Self-bound Bose droplets stabilised by the Lee–Huang–Yang term

1. Premises

I want the density at which a Bose gas with a weak net attraction holds itself together in empty space. I derive it for a two-component mixture and then carry the argument over to a single species of magnetic dipoles.

I start with two species i = 1, 2 of bosons of equal mass m at zero temperature, in a periodic box of volume V. The densities are nᵢ = Nᵢ/V, and n = n₁ + n₂ is the total density. The operators bᵢ(k) and bᵢ†(k) annihilate and create an atom of wave vector k and obey Bose commutation rules. With the kinetic energy t(k) = ħ²k²/2m, the Hamiltonian is

H = Σ t(k) bᵢ†(k) bᵢ(k) + ½ V⁻¹ Σ ḡᵢⱼ bᵢ†(k+q) bⱼ†(k′−q) bⱼ(k′) bᵢ(k),  (1)

where each sum runs over all species labels and wave vectors in it. The ḡᵢⱼ are bare contact couplings, defined with a momentum cutoff. The physical couplings are gᵢⱼ = 4πħ²aᵢⱼ/m, with s-wave scattering lengths aᵢⱼ. I take a₁₁ and a₂₂ positive and of the same order, take a₁₂ negative, and define

a = √(a₁₁a₂₂),  δa = a₁₂ + a,  g = 4πħ²a/m,  δg = 4πħ²δa/m.

My premises are these.

P1. The gas is dilute, na³ ≪ 1, and both species are condensed. I keep terms up to second order in the operators with k ≠ 0 (the Bogoliubov approximation) and expand the bare couplings to second order in the physical ones.

P2. The attraction between the species slightly exceeds the repulsion within them: δa < 0 and |δa| ≪ a.

P3. I keep δa in the mean-field energy and evaluate the zero-point energy of the fluctuations at δa = 0.

P4. For a non-uniform cloud I add the gradient energy of the condensate to its mean-field energy and take the zero-point energy at the local density. I assume that the profile varies slowly over the healing length of the stiffest mode, defined in Section 4.

2. The quadratic Hamiltonian

By P1 I replace bᵢ(0) and bᵢ†(0) by √Nᵢ₀, where the condensate number is

Nᵢ₀ = Nᵢ − Σ′ bᵢ†(k) bᵢ(k).

The prime excludes k = 0. The term of (1) with four condensate operators is ½ V⁻¹ Σ ḡᵢⱼ Nᵢ₀Nⱼ₀. Terms with three condensate operators vanish by momentum conservation. Those with two are of three kinds, each summed over i, j and k ≠ 0:

direct: gᵢⱼ nⱼ bᵢ†(k) bᵢ(k),

exchange: gᵢⱼ √(nᵢnⱼ) bᵢ†(k) bⱼ(k),

pair: ½ gᵢⱼ √(nᵢnⱼ) [bᵢ†(k) bⱼ†(−k) + bᵢ(k) bⱼ(−k)].

These are already quadratic, so I have put Nᵢ for Nᵢ₀ and gᵢⱼ for ḡᵢⱼ in them. Inserting Nᵢ₀ into the four-condensate term gives (V/2) Σ ḡᵢⱼ nᵢnⱼ minus the direct term, so the direct term cancels. With the real symmetric matrix Mᵢⱼ = gᵢⱼ √(nᵢnⱼ), what remains is

H = (V/2) Σ ḡᵢⱼ nᵢnⱼ + Σ′ (t δᵢⱼ + Mᵢⱼ) bᵢ†(k) bⱼ(k) + ½ Σ′ Mᵢⱼ [bᵢ†(k) bⱼ†(−k) + bᵢ(k) bⱼ(−k)].  (2)

A real orthogonal rotation of the two species diagonalises M. It preserves the commutators, and because the masses are equal it also preserves the kinetic term. Equation (2) therefore splits into two independent branches, labelled by the eigenvalues of M:

λ± = ½ [g₁₁n₁ + g₂₂n₂ ± √((g₁₁n₁ − g₂₂n₂)² + 4g₁₂²n₁n₂)].  (3)

3. Diagonalising one branch

I take a branch with eigenvalue λ ≥ 0 and call its rotated operators c(k). Each pair of opposite wave vectors contributes

(t + λ) [c†(k) c(k) + c†(−k) c(−k)] + λ [c†(k) c†(−k) + c(k) c(−k)].

I substitute c(k) = u β(k) − v β†(−k) with real u and v. The β are Bose operators if u² − v² = 1. After normal ordering I find three coefficients:

of β†β† + ββ: λ(u² + v²) − 2uv(t + λ),

of each number operator β†β: (t + λ)(u² + v²) − 2uvλ,

of the constant: 2v²(t + λ) − 2uvλ.

The first vanishes if u² + v² = (t + λ)/E and 2uv = λ/E for some E. The identity (u² + v²)² − (2uv)² = 1 then fixes

E(k) = √(t(t + 2λ)).  (4)

The second coefficient becomes [(t + λ)² − λ²]/E = E, so E is the quasiparticle energy. Since 2v² = (t + λ)/E − 1, the constant is E − t − λ. The ground state is the vacuum of the β. Each pair (k, −k) appears twice in a sum over k, so the branch has the zero-point energy

½ Σ′ (E − t − λ).  (5)

4. The Lee–Huang–Yang energy

At large k, equation (4) gives E − t − λ = −λ²/2t + λ³/2t² + …, so (5) grows linearly with the cutoff. The bare couplings in the first term of (2) depend on the cutoff too, and I have to express them through the scattering lengths.

For two atoms at zero energy, an intermediate state with wave vectors k and −k costs 2t. For a contact interaction the Born series is geometric and sums to

1/gᵢⱼ = 1/ḡᵢⱼ + (1/V) Σ′ 1/2t.

To second order, ḡᵢⱼ = gᵢⱼ + (gᵢⱼ²/V) Σ′ 1/2t. The correction adds (Σ gᵢⱼ² nᵢnⱼ) Σ′ 1/4t to the energy. The first factor is the trace of M², which equals λ₊² + λ₋², so each branch receives ½ Σ′ λ²/2t. This cancels the divergent part of (5). I now remove the cutoff and turn the sums into integrals, which gives the energy density

e = ½ Σ gᵢⱼ nᵢnⱼ + ½ Σ± ∫ [E − t − λ± + λ±²/2t] d³k/(2π)³,  (6)

with E taken on the respective branch. For λ > 0 I define the healing length ξ = ħ/√(2mλ) and put k = x/ξ, so that t = λx². One branch then contributes λJ/(4π²ξ³), where

J = ∫₀^∞ [x³√(x² + 2) − x⁴ − x² + ½] dx.

An antiderivative is

F(x) = (1/5)(x² + 2)^(5/2) − (2/3)(x² + 2)^(3/2) − x⁵/5 − x³/3 + x/2.

At large x its first two terms expand to x⁵/5 + x³/3 − x/2 + O(1/x), so F tends to zero. Hence J = −F(0) = 4√2/3 − 4√2/5 = 8√2/15. The second term of (6), the Lee–Huang–Yang (LHY) energy density, is therefore

e_LHY = (8m^(3/2)/(15π²ħ³)) (λ₊^(5/2) + λ₋^(5/2)).  (7)

It is positive, and at fixed composition it grows as n^(5/2), faster than the mean-field term.

5. Locking of the density ratio

Completing the square in the mean-field term gives

½ Σ gᵢⱼ nᵢnⱼ = ½ (√g₁₁ n₁ − √g₂₂ n₂)² + δg n₁n₂.  (8)

When the bracket vanishes and δg < 0, the mean-field energy per atom is negative and proportional to n. It has no lower bound, so mean-field theory by itself gives collapse.

The same instability appears in (3), because

λ₊λ₋ = det M = δg (2g − δg) n₁n₂

is negative. Then λ₋ < 0, and (4) is imaginary for t < 2|λ₋|. This is why I need P3 as a separate premise. For the symmetric mixture with n₁ = n₂ the eigenvalues are λ₊ = (g − δg/2)n and λ₋ = δg n/2. Setting δg = 0 in (7) thus changes the upper branch by a relative amount of order |δg|/g and drops a lower-branch term of relative modulus |δg/2g|^(5/2). At δg = 0, for any composition,

λ₋ = 0,  λ₊ = g₁₁n₁ + g₂₂n₂,

and all quasiparticle energies are real.

Next I look for the composition of lowest energy at fixed n. With y = √g₁₁ n₁ − √g₂₂ n₂, the energy density is y²/2 + W(y), where W is the sum of δg n₁n₂ and e_LHY. Its minimum obeys y = −dW/dy. At the density found in Section 6, both parts of W are of order |δg|n², and they vary on the scale y ~ n√g. The minimum therefore lies at y/(n√g) of order |δg|/g. This displacement lowers the energy density by an amount of order δg²n²/g, one order beyond W. To leading order I may put y = 0:

n₁/n₂ = √(g₂₂/g₁₁) = √(a₂₂/a₁₁).  (9)

With S = √a₁₁ + √a₂₂ this means n₁ = n√a₂₂/S and n₂ = n√a₁₁/S. It follows that

λ₊ = gn,  n₁n₂ = ηn²/4,  η = 4a/S².

I insert these into (7) and (8). The numerical factor in the LHY term is 8(4π)^(5/2)/(15π²) = 256√π/15, so

e(n) = η (πħ²δa/m) n² + (256√π ħ²/15m) (an)^(5/2).  (10)

For the symmetric mixture, a₁₁ = a₂₂ = a, the factor η equals 1.

6. Zero pressure

Equation (10) has the form

e(n) = −An² + Bn^(5/2),  (11)

with the positive constants A = ηπħ²|δa|/m and B = 256√π ħ²a^(5/2)/(15m). Differentiating the energy Ve(N/V) with respect to V at fixed atom number N gives the pressure

P = n de/dn − e = −An² + (3/2)Bn^(5/2).

A bulk liquid in mechanical equilibrium with vacuum has P = 0. The non-zero solution is

n₀ = [(2/3)A/B]².  (12)

At this density the LHY term is 2/3 of the magnitude of the mean-field term, as I assumed in Section 5. Since P = 0, the chemical potential de/dn equals the energy per atom. I call their common bulk value μ_b:

μ_b = −An₀ + (2/3)An₀ = −An₀/3.  (13)

It is negative, so removing atoms in the ratio (9) to rest at infinity costs energy. To see that n₀ is the global minimum of e/n, I put ν = √(n/n₀). Then e/n = |μ_b|(2ν³ − 3ν²), and

e(n) − μ_b n = |μ_b| n (1 − ν)²(1 + 2ν) ≥ 0.  (14)

Equality holds at n = 0 and n = n₀, the vacuum and the liquid. The liquid is also stable against compression, because at n₀

dP/dn = −2An₀ + (15/4)Bn₀^(3/2) = An₀/2 > 0.

With the values of A and B, equation (12) reads √n₀ = 5√π η|δa|/(128a^(5/2)). Under P1–P3 the total density of the bulk liquid is therefore

n₀ = 25π η² δa²/(2¹⁴ a⁵).  (15)

For the symmetric mixture each species carries half of it, and

n₀ = 25π δa²/(2¹⁴ a⁵),  μ_b = −(25π²/3) ħ²|δa|³/(2¹⁴ ma⁵).

The bulk density (15) does not depend on the number of atoms, so atoms added to the bulk liquid in the ratio (9) enlarge its volume. Moreover n₀a³ is proportional to (δa/a)², so P2 ensures the diluteness required in P1. The two terms of (10) can balance in a dilute gas because the mean-field term is proportional to the small difference δa, while the LHY term is set by a itself.

7. The dipolar analogue

I now take one species of density n, scattering length a > 0 and coupling g = 4πħ²a/m. Each atom has a magnetic moment μ_d along z. In SI units the dipolar potential is −(μ₀μ_d²/2π) P₂(cos ϑ)/r³, where μ₀ is the vacuum permeability, P₂(ζ) = (3ζ² − 1)/2, and ϑ is the angle between the separation and z.

In the partial-wave expansion of a plane wave, the angular integral selects the term of order 2. The Fourier transform of P₂(cos ϑ)/r³ is thus −4πP₂(ζ) ∫₀^∞ j₂(x) dx/x, where ζ is the cosine of the angle between k and z. The spherical Bessel functions obey j₂/x = −d(j₁/x)/dx, so the integral is 1/3. Adding the contact term, I obtain

U(k) = g [1 + ε(3ζ² − 1)],  ε ≡ ε_dd = a_dd/a,  a_dd = μ₀μ_d²m/(12πħ²).  (16)

I keep P1 and P4. I also assume that U(k) is the physical low-energy interaction, so that its second Born term is subtracted as in (6). In place of P2 I take Δ = ε − 1 small and positive.

The direct terms cancel as in Section 2, whatever value is assigned to U at k = 0. The matrix M becomes the single number λ = nU(k). It depends on the direction of k and not on its length, so the radial integral of Section 4 can be done direction by direction. Averaging (7) over directions gives

e_LHY = (256√π ħ²/15m) (an)^(5/2) Q₅(ε),

Q₅(ε) = ∫₀¹ (1 − ε + 3εζ²)^(5/2) dζ.  (17)

At the threshold ε = 1 the integrand is 3^(5/2)ζ⁵, so Q₅(1) = 3√3/2. For ε > 1 the bracket is negative when ζ < ζ₀ = √(Δ/3ε). These directions play the part of the lower branch of the mixture, and their contribution to (17) is imaginary. Substituting ζ = ζ₀x and using ∫₀¹ (1 − x²)^(5/2) dx = 5π/32, I find

|Im Q₅| = 5πΔ³/(32√(3ε)).  (18)

In place of P3, I discard this part and use Q = Re Q₅, the integral from ζ₀ to 1. It tends to Q₅(1) as Δ → 0, so the two prescriptions agree at leading order.

To evaluate Q, let X = 3εζ² − Δ, and let I(p) be the integral of X^(p/2) from ζ₀ to 1. I integrate the identity

d(ζX^(p/2))/dζ = (p + 1)X^(p/2) + pΔX^(p/2 − 1)

between these limits. With s = √(1 + 2ε), this gives I(p) = [s^p − pΔ I(p − 2)]/(p + 1) for p = 5, 3, 1. The recursion ends at I(−1) = ln[(√(3ε) + s)/√Δ]/√(3ε), and so

Q = s⁵/6 − 5Δs³/24 + 5Δ²s/16 − (5Δ³/16) I(−1).  (19)

The dipolar mean-field energy depends on the shape of the cloud. By P4 the total energy of a profile n(r) with Fourier transform ñ(k) is

E_tot = ∫ [ħ²|∇√n|²/2m + Bn^(5/2)] d³r + ½ ∫ U(k)|ñ(k)|² d³k/(2π)³.  (20)

For dipoles I define

A = gΔ/2 = 2πħ²aΔ/m,  B = 256√π ħ²a^(5/2)Q/(15m).  (21)

From (16), U(k)/2 ≥ −A, with equality at ζ = 0. Parseval's theorem then bounds the last term of (20) from below by −A∫n² d³r. The gradient term is non-negative, so (14) gives

E_tot ≥ ∫ e(n) d³r ≥ μ_b N,  (22)

with e(n) and μ_b given by (11)–(13) and the constants (21).

A large elongated cloud approaches this bound. Stretching a profile along z compresses ñ towards the plane ζ = 0, so U/2 tends to −A under the integral. If the profile is flat at n₀, with an edge of fixed thickness, the edge energy grows as the surface area, and its share per atom vanishes as the width grows. The bulk dipolar droplet is thus a wide filament, much longer than it is wide, aligned with the moments. Its density follows from (12):

n₀ = 25πΔ²/(2¹² a³Q²).  (23)

This is (15) with ηδa replaced by 2(a − a_dd) and the LHY term multiplied by Q.

8. A finite number of atoms

Equation (20) also describes the mixture if both species share one profile in the ratio (9) and I put U/2 = −A, with the constants of Section 6. In either system E_tot ≥ −A∫n² d³r ≥ −ANn_max, where n_max is the largest density in the cloud. A flow adds non-negative kinetic energy and leaves this inequality intact. If the conserved energy is negative, then at all times

n_max ≥ |E_tot|/(AN).  (24)

Such a cloud cannot spread to vanishing density, and this is what I mean by self-bound. One trial state of negative energy suffices to show that a self-bound state exists. I choose

n(r) = n_c exp(−ρ²/w² − z²/w_z²),  κ = w/w_z,

where ρ is the distance from the z axis. Normalisation gives N = π^(3/2) n_c w³/κ. The gradient energy per atom is ħ²(2 + κ²)/(4mw²). The integrals of n² and n^(5/2) are Nn_c/2^(3/2) and (2/5)^(3/2)Nn_c^(3/2).

For dipoles I need the mean of ζ² with the weight |ñ|². Rescaling the transverse components of k by w and the axial component by w_z makes that weight isotropic. With x the direction cosine of the rescaled vector, the mean for κ < 1 is

φ(κ) = ∫₀¹ κ²x² dx/(1 − x² + κ²x²) = (κ²/γ²)[(artanh γ)/γ − 1],  γ = √(1 − κ²).

The mean-field energy is then −A_κ∫n² d³r, with

A_κ = (g/2)[Δ − 3εφ(κ)].  (25)

The integral φ increases with κ and equals 1/3 at κ = 1, where A_κ = −g/2. A dipolar Gaussian must therefore be elongated along z to have A_κ > 0. For the mixture, A_κ = A at every κ. Collecting terms,

E_tot/N = K(n_c/N)^(2/3) − A′n_c + B′n_c^(3/2),  (26)

K = πħ²(2 + κ²)/(4mκ^(2/3)),  A′ = A_κ/2^(3/2),  B′ = (2/5)^(3/2)B.

This is negative when K/N^(2/3) < A′n_c^(1/3) − B′n_c^(5/6). For A′ > 0 the right side is largest at

n_c = n* = [(2/5)A′/B′]²,

where it equals (3/5)A′n*^(1/3). At this central density (26) becomes

E_tot/N = −(3/5)A′n* [1 − (N_b/N)^(2/3)],  N_b = [(5/3)K/A′]^(3/2)/√n*.  (27)

Within the functional (20), N > N_b is a sufficient condition for self-binding.

9. Illustration: a dipolar model with the mass of Dy-164

I take m = 164 amu, an assumed moment of 10 Bohr magnetons and an assumed scattering length of 110 Bohr radii. The results below belong to this model.

Equation (16) gives a_dd = 133 Bohr radii and ε = 1.206. From (19), Q = 3.34, and the discarded part (18) is |Im Q₅| = 0.00226, less than a thousandth of Q. Equations (23) and (13) give the bulk values

n₀ = 3.71 × 10¹⁴ cm⁻³,  μ_b/k_B = −2.76 nK,

where k_B is Boltzmann's constant. The gas parameter is n₀a³ = 7.32 × 10⁻⁵, in keeping with P1. Using the threshold value Q₅(1) = 2.60 in place of Q would raise n₀ by a factor of 1.65.

For a finite cloud I choose the trial ratio κ = 0.07. Then φ = 0.0116, and the bracket in (25) is 0.164, which is positive. The central density is n* = 1.65 × 10¹⁴ cm⁻³, and (27) gives N_b = 4.84 × 10⁴.

A cloud of N = 10⁵ atoms exceeds this number. Its trial state has w = 1.97 μm and w_z = 28.1 μm. The stiffest mode at the centre has λ = gn*(1 + 2ε) and ξ = 0.110 μm, so w is more than ten healing lengths, in keeping with P4. The energy per atom from (27) is E_tot/(Nk_B) = −0.239 nK, which is negative and lies above the bound (22). By (24), this model cloud is self-bound: with no trap, its peak density stays at or above 1.07 × 10¹³ cm⁻³.

How does the trial state become bound as atoms are added? I plot its energy per atom (26) against the central density n_c for three atom numbers, with κ = 0.07 and ε = 1.206 held fixed. For N = N_b/2 the energy is positive at every non-zero density, for N = N_b it touches zero at n*, and for N = 10⁵ it is negative over a range of densities, with its minimum somewhat above n*.

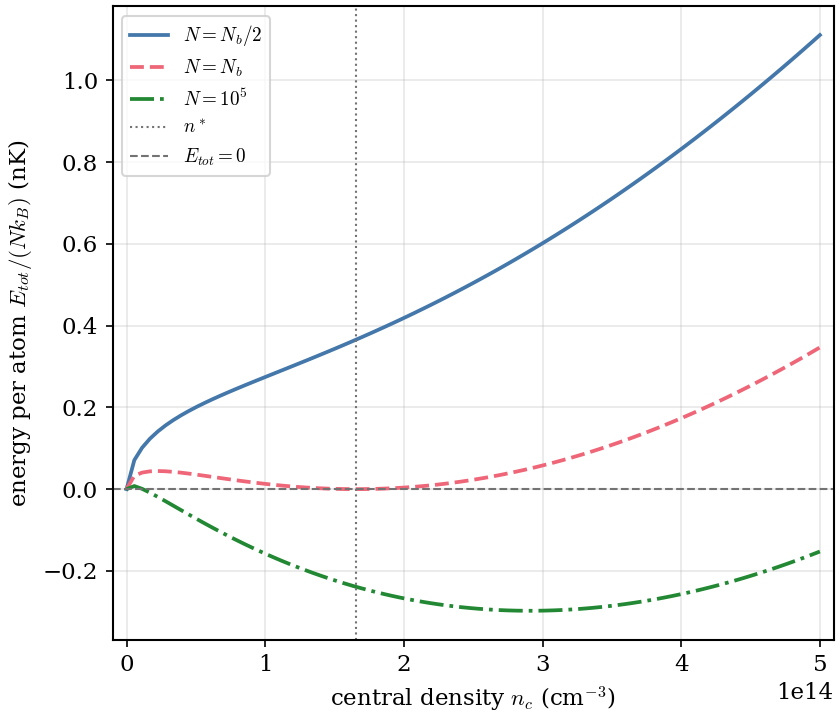

